How is the one-loop effective potential of φ⁴ theory derived, and how does it apply to a fluid?

I have the action

S = ∫ dᵈx [ (∇φ)²/2 + m²φ²/2 + gφ⁴/24 ]

and want to show that the first correction to the potential is ½ ∫ dᵈq/(2π)ᵈ ln(q² + M²), with M² = m² + gφ²/2. Why is this evaluated at the mean field? How does a divergent integral turn into −M³/(12π) in three dimensions and M⁴[ln(M²/μ²) − 3/2]/(64π²) in four? What happens where M² is negative? And how would I use the result for the liquid-vapour free energy of a fluid such as SF₆ near its critical point?

Answer

1. Premises and definitions

The field φ is a real scalar in a periodic box of volume V, with Fourier modes restricted to |q| < Λ. The action S is the free-energy functional divided by kT, where k is Boltzmann's constant. We take g > 0 and allow either sign of m². The tree potential and its curvature are

U₀(φ) = m²φ²/2 + gφ⁴/24,

M²(φ) = U₀″(φ) = m² + gφ²/2.

Introduce a uniform source h and a counting parameter ℓ, to be set to 1 at the end:

Z(h) = ∫ Dφ exp( −[ S + ∫ dᵈx (ℓ δU(φ) − hφ) ]/ℓ ).

The counterterm δU is an even polynomial of at most fourth degree, to be chosen below. Thus m² and g are renormalised parameters, and the bare ones are the coefficients in U₀ + ℓ δU.

Define w(h) = (ℓ/V) ln Z. Its first derivative is the mean field, Φ = w′(h) = ⟨φ⟩. Its second derivative is V/ℓ times the variance of the spatial average of φ, so w is convex. The effective potential is the Legendre transform

U(Φ) = max over h of [ hΦ − w(h) ],    (1)

which gives U′(Φ) = h wherever w is smooth.

"One loop" means the term of first order in ℓ. We expand in ℓ at h ≠ 0, take V → ∞ in each coefficient, and let h → 0 afterwards.

2. Expansion about the minimum

The gradient term is non-negative, so at leading order the exponent is largest for the uniform field φ₀ that minimises U₀ − hφ. Since U₀ is even, φ₀ has the sign of h. It satisfies

U₀′(φ₀) = h, that is, m² + gφ₀²/6 = h/φ₀.    (2)

As |φ₀| grows, the left side of the second form increases and the right side decreases, so there is one such solution. It also follows that

M²(φ₀) = h/φ₀ + gφ₀²/3 > 0,

which makes the Gaussian integrals below converge.

Write φ = φ₀ + √ℓ η. By (2), the term of order √ℓ in the square bracket of Z vanishes, and the bracket becomes

V [ U₀(φ₀) − hφ₀ + ℓ δU(φ₀) ] + (ℓ/2) ∫ dᵈx [ (∇η)² + M²η² ] + O(ℓ^(3/2)).

After division by ℓ, the remainder starts with √ℓ ∫ dᵈx (gφ₀η³/6 + δU′η). This is odd in η and has zero Gaussian average. Its square and the next terms of the remainder change ln Z at order ℓ, and hence w at order ℓ². At one loop we therefore need just the Gaussian integral.

Expand η in orthonormal sines and cosines, which supply one real amplitude a for each allowed wave vector q. The quadratic form is then diagonal, and each amplitude contributes

∫ da exp[ −(q² + M²)a²/2 ] = √(2π) (q² + M²)^(−1/2).

The logarithm of the product is −½ Σ ln(q² + M²) plus a constant. For V → ∞ the sum divided by V becomes ∫ dᵈq/(2π)ᵈ. We fix the field-independent normalisation of Dφ by subtracting ln q² under the integral, and obtain

w(h) = hφ₀ − U₀(φ₀) − ℓ [ U₁(φ₀) + δU(φ₀) ] + O(ℓ²),    (3)

U₁ = ½ ∫ dᵈq/(2π)ᵈ ln(1 + M²/q²).    (4)

Equation (4) differs from your integral by a constant that depends on neither the field nor m².

3. Why the mean field appears

Differentiate (3) with respect to h. In the leading part, the terms containing dφ₀/dh cancel by (2). In the part of order ℓ, the factor dφ₀/dh = 1/M² is finite. Hence Φ = φ₀ + O(ℓ).

Now insert (3) into (1) and use h = U₀′(φ₀):

U(Φ) = U₀(φ₀) + U₀′(φ₀)(Φ − φ₀) + ℓ [ U₁(φ₀) + δU(φ₀) ] + O(ℓ²).

The first two terms are the Taylor expansion of U₀(Φ), with an error of order (Φ − φ₀)², which is O(ℓ²). Replacing φ₀ by Φ in the square bracket also costs O(ℓ²). Therefore

U(Φ) = U₀(Φ) + ℓ [ U₁(Φ) + δU(Φ) ] + O(ℓ²).    (5)

From here on M² = m² + gΦ²/2, and M is its positive root.

4. Three dimensions

The angular integration gives d³q/(2π)³ = q² dq/(2π²). Integrating by parts,

U₁ = (1/(4π²)) ∫ q² ln(1 + M²/q²) dq
   = (1/(12π²)) [ Λ³ ln(1 + M²/Λ²) + 2M² ∫ q² dq/(q² + M²) ],

with both integrals running from 0 to Λ. The last one equals Λ − M arctan(Λ/M), so

U₁ = (1/(12π²)) [ Λ³ ln(1 + M²/Λ²) + 2M²Λ − 2M³ arctan(Λ/M) ].

For M < Λ, expand the logarithm and use arctan(Λ/M) = π/2 − M/Λ + O(M³/Λ³):

U₁ = ΛM²/(4π²) − M³/(12π) + M⁴/(8π²Λ) + O(M⁶/Λ³).    (6)

The divergent term is proportional to M², so it is a constant plus a multiple of Φ², and δU = −ΛM²/(4π²) is an allowed counterterm. It amounts to a bare squared mass m² − ℓgΛ/(4π²) and an additive constant linear in m². Taking Λ → ∞ at fixed m² and g, and setting ℓ = 1, we have

U(Φ) = m²Φ²/2 + gΦ⁴/24 − M³/(12π)    (d = 3).    (7)

5. General dimension

For 0 < d < 2 the integral (4) converges without a cutoff. Differentiate it with respect to M² and write 1/(q² + M²) as the integral of exp[−s(q² + M²)] over s from 0 to ∞. The q integral is then Gaussian and gives (4πs)^(−d/2), so

∂U₁/∂M² = ½ ∫ ds (4πs)^(−d/2) exp(−sM²)
        = Γ(1 − d/2) M^(d−2) / [ 2 (4π)^(d/2) ].

Integrate from M² = 0, where U₁ vanishes, and use Γ(1 − d/2) = −(d/2) Γ(−d/2):

U₁ = −Γ(−d/2) Mᵈ / [ 2 (4π)^(d/2) ].    (8)

Dimensional regularisation defines U₁ at other d as the analytic continuation of (8). At d = 3, the value Γ(−3/2) = 4√π/3 gives −M³/(12π), in agreement with (7).

6. Four dimensions

At d = 4 the gamma function has a pole, so put d = 4 − ε. To keep φ, g and U at their four-dimensional units, multiply the square bracket in Z by μ^(−ε), where μ is an arbitrary wave number, and take the same factor out of w and U. This replaces ℓ by ℓμ^ε in the Gaussian integral, so the one-loop term is μ^ε U₁.

The recurrence of the gamma function and Γ(1 + ε/2) = 1 − γε/2 + O(ε²), with γ Euler's constant, give

Γ(−2 + ε/2) = Γ(1 + ε/2) / [ (ε/2)(−1 + ε/2)(−2 + ε/2) ]
            = 1/ε + 3/4 − γ/2 + O(ε).

The other factors in μ^ε U₁ are

−(M⁴/(32π²)) (4πμ²/M²)^(ε/2) = −(M⁴/(32π²)) [ 1 + (ε/2) ln(4πμ²/M²) + O(ε²) ].

Multiplying the two expansions,

μ^ε U₁ = (M⁴/(64π²)) [ −P + ln(M²/μ²) − 3/2 ] + O(ε),

where P = 2/ε − γ + ln 4π. The MS-bar scheme is the convention of removing the term in P and nothing else: δU = P M⁴/(64π²). This is an allowed counterterm because

M⁴ = m⁴ + gm²Φ² + g²Φ⁴/4.

Comparison with δm² Φ²/2 + δg Φ⁴/24 gives δm² = gm²P/(32π²) and δg = 3g²P/(32π²), along with an additive constant. Letting ε → 0 and setting ℓ = 1,

U(Φ) = m²Φ²/2 + gΦ⁴/24 + (M⁴/(64π²)) [ ln(M²/μ²) − 3/2 ]    (d = 4).    (9)

The explicit logarithm gives μ ∂U/∂μ = −M⁴/(32π²). Since μ is arbitrary, the parameters of the tree term must change with μ so as to cancel this. Matching the powers Φ⁴ and Φ² yields the one-loop flow equations

μ dg/dμ = 3g²/(16π²),    μ dm²/dμ = gm²/(16π²),

and the Φ-independent part is absorbed in the additive constant.

7. Coexistence in three dimensions, and negative M²

Let m² < 0 and define κ² = −2m². As h → 0 from above, (2) gives φ₀ → Φ₀, where

Φ₀² = 3κ²/g,    M²(Φ₀) = κ²,    U₀(Φ₀) = −3κ⁴/(8g).

Measuring lengths in units of 1/κ and the field in units of κ/√g turns S into κ/g times an action with purely numerical coefficients, and the cutoff into Λ/κ. In S/ℓ the counting parameter thus appears in the combination ℓg/κ, and we define the expansion parameter

u = g/(8πκ).

We work to first order in u, which is the order of the one-loop term.

Since dM/dΦ = gΦ/(2M), equation (7) gives

h = U′(Φ) = Φ [ m² + gΦ²/6 − gM/(8π) ].

At h → 0 the bracket vanishes. To first order we may put M = κ in its last term, so that gΦ²/6 = κ²/2 + uκ². The two coexisting values are therefore ±Φ₁, with

Φ₁ = Φ₀ (1 + u).    (10)

Because U₀ is stationary at Φ₀, this shift changes U₀ at second order, and the potential at coexistence is

U(Φ₁) = −3κ⁴/(8g) − κ³/(12π) = −(3κ⁴/(8g)) (1 + 16u/9).    (11)

The curvature is U″ = M² − gM/(8π) − g²Φ²/(16πM). With M²(Φ₁) = κ²(1 + 3u) it becomes

U″(Φ₁) = κ² (1 + 3u − u − 3u/2) = κ² (1 + u/2),

which is positive, so both phases are locally stable.

The slope w′(h) jumps from −Φ₁ to +Φ₁ at h = 0. For |Φ| < Φ₁ the maximum in (1) then lies at this kink, and U(Φ) = −w(0) = U(Φ₁) is constant. This flat segment is the common-tangent construction for a mixture of the two phases.

Negative M² would require Φ² < Φ₀²/3, which lies inside the flat segment. The derivation gives (7) for |Φ| ≥ Φ₁, where M is real, as the expansion of U to first order in ℓ. With lengths in units of 1/M and η in units of √M, the quartic coupling of the fluctuations is g/M, and the square of their cubic coupling is g²φ₀²/M³, which is at most 3g/M because gφ₀² ≤ 3M² by section 2. The premises of (7), for either sign of m², are thus a single scalar field with a local, even quartic action, a uniform source, and truncation at first order in g/(8πM), which at coexistence is u to this order. The expansion is made at fixed Λ, and the limit Λ → ∞ is then taken in the retained terms at fixed renormalised m² and g.

8. Numerical illustration: a model of SF₆

We describe the fluid by a model with number density n, reduced density ψ = (n − n_c)/n_c and reduced temperature t = (T − T_c)/T_c. Its functional is assumed to be

S = n_c ∫ d³x [ b²(∇ψ)²/2 + Atψ²/2 + Bψ⁴/24 ],

apart from a background linear in n and analytic in T. The coefficient At is the renormalised one, so T_c is defined as the temperature at which m² vanishes. The constant removed in section 4 is then linear in t and joins the background.

The substitution φ = b √n_c ψ brings S to the standard form, with

m² = At/b²,    g = B/(n_c b⁴),    κ = √(2|t|A)/b.

The source h couples to the density, so it is proportional to the departure of the chemical potential from its coexistence value. The Helmholtz free energy per volume, with the background removed, is f = kT U. The states ±Φ₁ have equal h and equal w, hence equal chemical potential and pressure: they are the liquid and the vapour. By (10) their densities are

n = n_c [ 1 ± ψ₀(1 + u) ],    ψ₀ = √(6|t|A/B).

The expansion parameter can be written

u = √(t_G/|t|),    t_G = B²/(128π² A n_c² b⁶),

so u is small when |t| is much larger than t_G, which is the Ginzburg condition.

Take the assumed round parameters T_c = 320 K, n_c = 3 nm⁻³, b = 1 nm, A = 2 and B = 3. The results below belong to this model and are not data for real SF₆. With a molecular mass of 146 amu, the model's critical mass density is 727 kg/m³.

At T = 314 K we have t = −0.01875, and

κ = 0.274 nm⁻¹,    g = 1 nm⁻¹,    ψ₀ = 0.274,

t_G = 3.96 × 10⁻⁴,    u = 0.145.

Equations (10) and (11) then give:

Liquid density: 926 kg/m³ at tree level, 955 kg/m³ at one loop.

Vapour density: 528 kg/m³ at tree level, 499 kg/m³ at one loop.

Free energy density f at coexistence: −9.14 kJ/m³ at tree level, −11.5 kJ/m³ at one loop.

At this temperature the one-loop term widens the model's liquid-vapour density gap by 14.5 per cent and lowers its free energy density by kTκ³/(12π) = 2.36 kJ/m³.

The temperature T is varied below T_c = 320 K in the figure, which shows the model's coexisting densities at tree level and from (10), with n_c, b, A and B held at the values above. Since ψ₀ is proportional to √|t| and u to 1/√|t|, the one-loop term moves each branch outwards by the same 29 kg/m³ at every temperature. The tree-level gap narrows towards T_c, so this shift becomes a growing fraction of it, and the expansion fails as |t| approaches t_G, about 0.13 K below T_c.

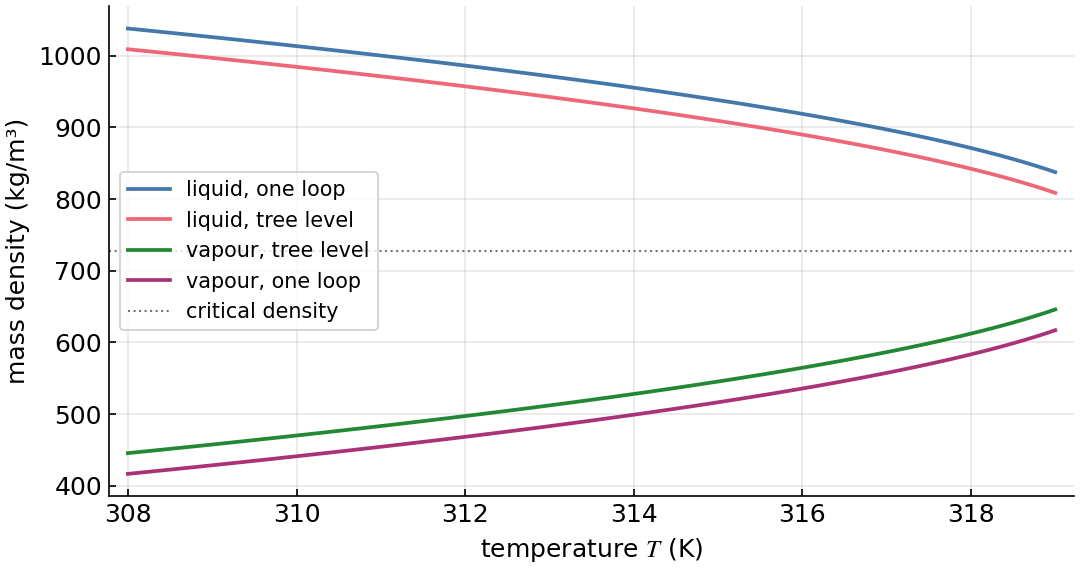

